**Prediction.** Make the molecule tumble four times more slowly, with a correlation time of 32 ns instead of 8 ns, and leave its internal motion alone. A molecule of about four times the volume in the same solvent would do this. The meeting point of the three lines should then slide to half its present frequency, and the salmon line should leave the top of the plot.

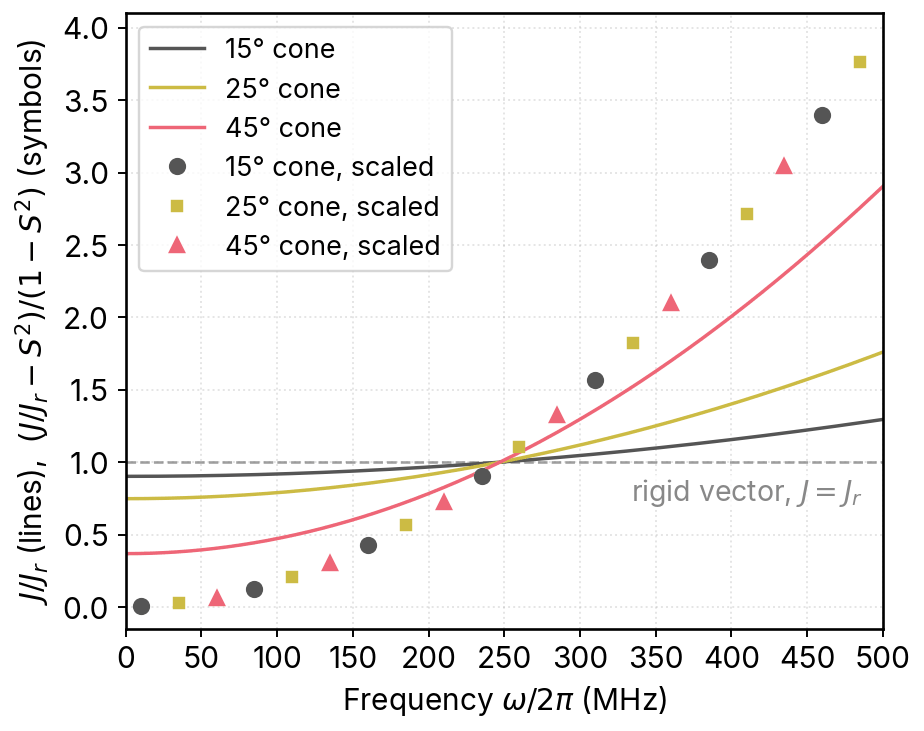

The lines come from a model in which a bond vector wobbles inside a cone while the whole molecule tumbles. $J$ is the spectral density, the strength of the vector's orientational fluctuations at a given frequency, and $J_r$ is its value without the wobble. All three cones are given the same internal correlation time $\tau_e$, about 0.05 ns.

Start with the symbols. They come from three different cones, yet they fall on one rising curve. Once the starting height $S^2$ (the share of the orientational correlation that the wobble leaves intact) is removed and the rest is divided by $1-S^2$, the cone angle no longer matters. One argument therefore covers all three lines.

Except close to zero frequency, slow tumbling with correlation time $\tau_M$ gives $J_r\propto 1/(\omega^2\tau_M)$. The wobble's own contribution is nearly independent of $\tau_M$, because it is over long before the molecule has turned. Dividing one by the other gives

$$\frac{J}{J_r}\approx S^2+(1-S^2)\,\omega^2\tau_e\tau_M .$$

Only the product $\omega^2\tau_M$ appears, so a fourfold $\tau_M$ does the same as a doubled frequency. The new figure is the old one squeezed sideways by a factor of two, with its left-hand heights almost unchanged. To find where the lines will meet, read the frequency at which they now cross the dashed line and halve it. To find any line's new height at 200 MHz, read its present height at 400 MHz.

At 500 MHz the squeeze would need a reading at 1000 MHz, which isn't drawn, but the formula supplies it. The salmon line starts near 0.37 and ends near 2.9, a climb of about 2.53. Four times that climb gives

$$\frac{J}{J_r}\approx 0.37+4\times 2.53\approx 10.5 .$$

**What happens to $J$ itself?** It isn't plotted, but the same readings give it. At 500 MHz the slower tumbling cuts $J_r$ to a quarter, so

$$\frac{J_\text{new}}{J_\text{old}}\approx\frac{10.5}{4\times 2.9}\approx 0.9 .$$

The ratio on the axis more than triples while the fluctuations themselves become about 10% weaker. The line climbs because the rigid reference sinks beneath it. What remains of $J$ at this frequency is almost entirely the wobble, which hardly notices how large the molecule is.

Try the yellow line in the same way. Its smaller climb means that tumbling supplies a larger share of its $J$ at 500 MHz, so its $J$ should fall by a larger fraction.